# Set the range for a closer pair

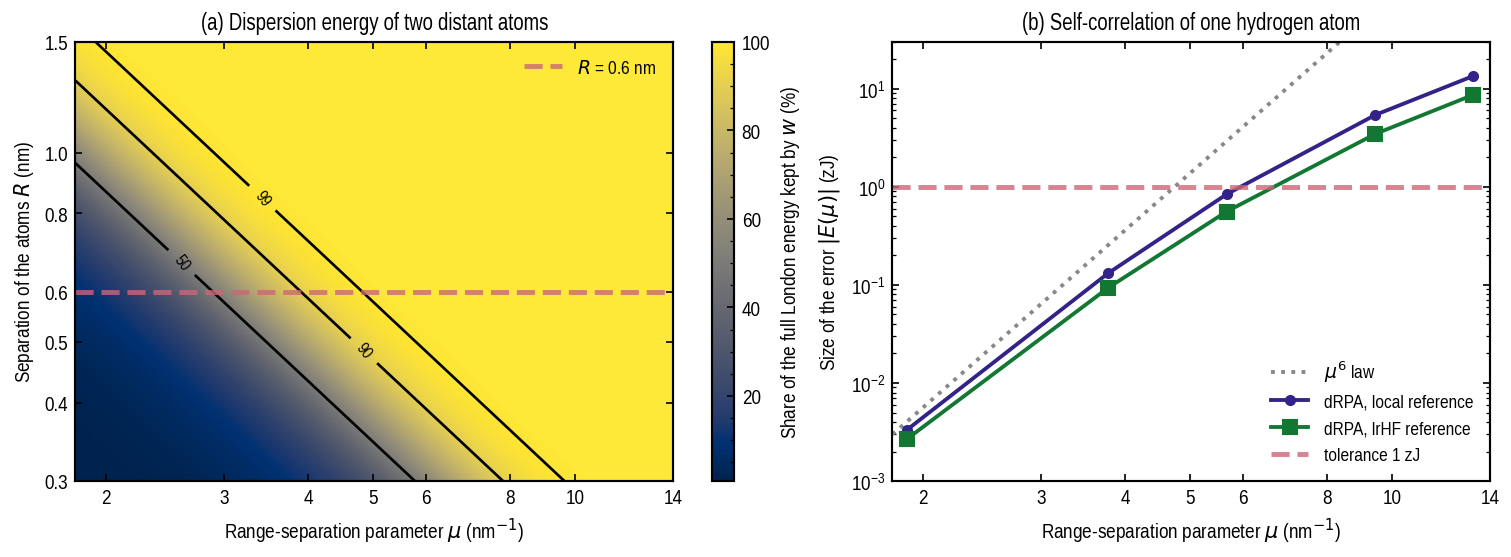

## Exercise

You treat dispersion with the direct random-phase approximation (dRPA), using only the long-range interaction $w\propto\operatorname{erf}(\mu r)/r$. A short-range functional, assumed exact here, does the rest. Panel (a) shows how much of the leading London energy $w$ keeps. Panel (b) shows the computed dRPA correlation energy of a single hydrogen atom, which should be zero.

You require at least 99 % of the London energy and a one-atom error of at most 1 zJ.

1. Find the smallest suitable $\mu$ for atoms 0.6 nm apart.
2. Your next system has atoms 0.47 nm apart. Choose $\mu$ and one of the two references: local, or long-range Hartree–Fock (lrHF).

## Solution

**1.** In panel (a), follow the dashed line to the contour marked 99. They meet at $\mu\approx4.8\ \mathrm{nm^{-1}}$. At this $\mu$, both solid curves in panel (b) lie below the tolerance, so either reference will do.

**2.** The contours are straight with slope $-1$ on logarithmic axes, so each has a fixed product $\mu R$. For 99 %,

$$\mu R\approx4.8\times0.6\approx2.9,\qquad \mu\approx\frac{2.9}{0.47}\approx6.2\ \mathrm{nm^{-1}}.$$

Now go up from 6.2 in panel (b). The tolerance line passes between the two solid curves: blue is above it, green below. **Choose lrHF with $\mu\approx6.2\ \mathrm{nm^{-1}}$.** A larger $\mu$ would gain at most the last 1 % of the London energy, while the error keeps climbing.

The reference matters because lrHF raises the excitation energies. The transitions then respond less to their mutual coupling, and the spurious correlation shrinks.

The dotted $\mu^6$ law would have rejected both references: at 6.2 it predicts about 5 zJ. It holds only as $\mu\to0$, where $1/\mu$ is much larger than the atom.

Panel (a) covers only the dipole term for well-separated atoms. At 0.47 nm, the 99 % therefore describes how well $w$ preserves that term, not the accuracy of the whole interaction energy.